## Stress–temperature scaling of valley repopulation

In a conduction band with valleys along the three cube axes, uniaxial stress $X$ along [100] separates the $x$ valleys from the $y$ and $z$ valleys by an energy $aX$. For silicon-like parameters, $a \approx 96$ meV/GPa. Non-degenerate electrons redistribute according to Boltzmann factors, so stress and temperature $T$ enter only through $s = aX/k_BT$. The change in conductivity, divided by its small-stress linear estimate, is

$$R(s)=\frac{3\,(e^{s}-1)}{s\,(1+2e^{s})}.$$

The effective masses cancel. The model counts only transfer between valleys, with masses and scattering time held fixed.

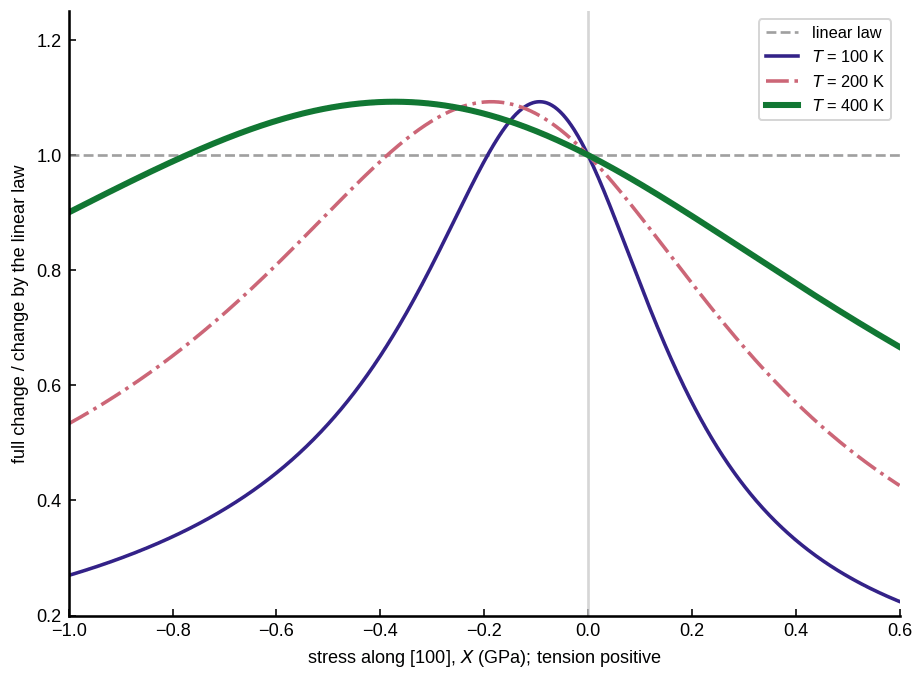

The three maxima show the scaling: their height is common, while their distance from zero stress doubles with each doubling of $T$. Stretching the 100 K curve horizontally by a factor of four gives the 400 K curve.

The maxima lie on the compressive side because the share $n_x$ of electrons in the $x$ valleys responds at the rate $|dn_x/ds| = n_x(1-n_x)$, which is greatest at $n_x = 1/2$. Compression raises $n_x$ from $1/3$ through this value, so the response first steepens and then saturates. Tension lowers $n_x$, and the response weakens from the start.

Each curve consequently meets the dashed line twice. Only the meeting at $X=0$ marks a linear regime; at the other, early excess and later saturation cancel. Agreement with the linear law at a single compressive stress is therefore no proof of linearity.

**Use at another temperature.** For $X = +0.45$ GPa at 300 K, keep $X/T$ fixed: the equivalent stress at 400 K is $0.45 \times 400/300 = 0.60$ GPa, the right-hand end of the green curve. For current along $[1\bar{1}0]$, the linear law at 300 K gives a conductivity gain of 21.8 % per GPa, or 9.8 % at this stress. Multiplying by the ordinate read there gives about 6.5 %.

For another material with the same valley arrangement, match $aX/T$ instead.

A run of the calculation behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
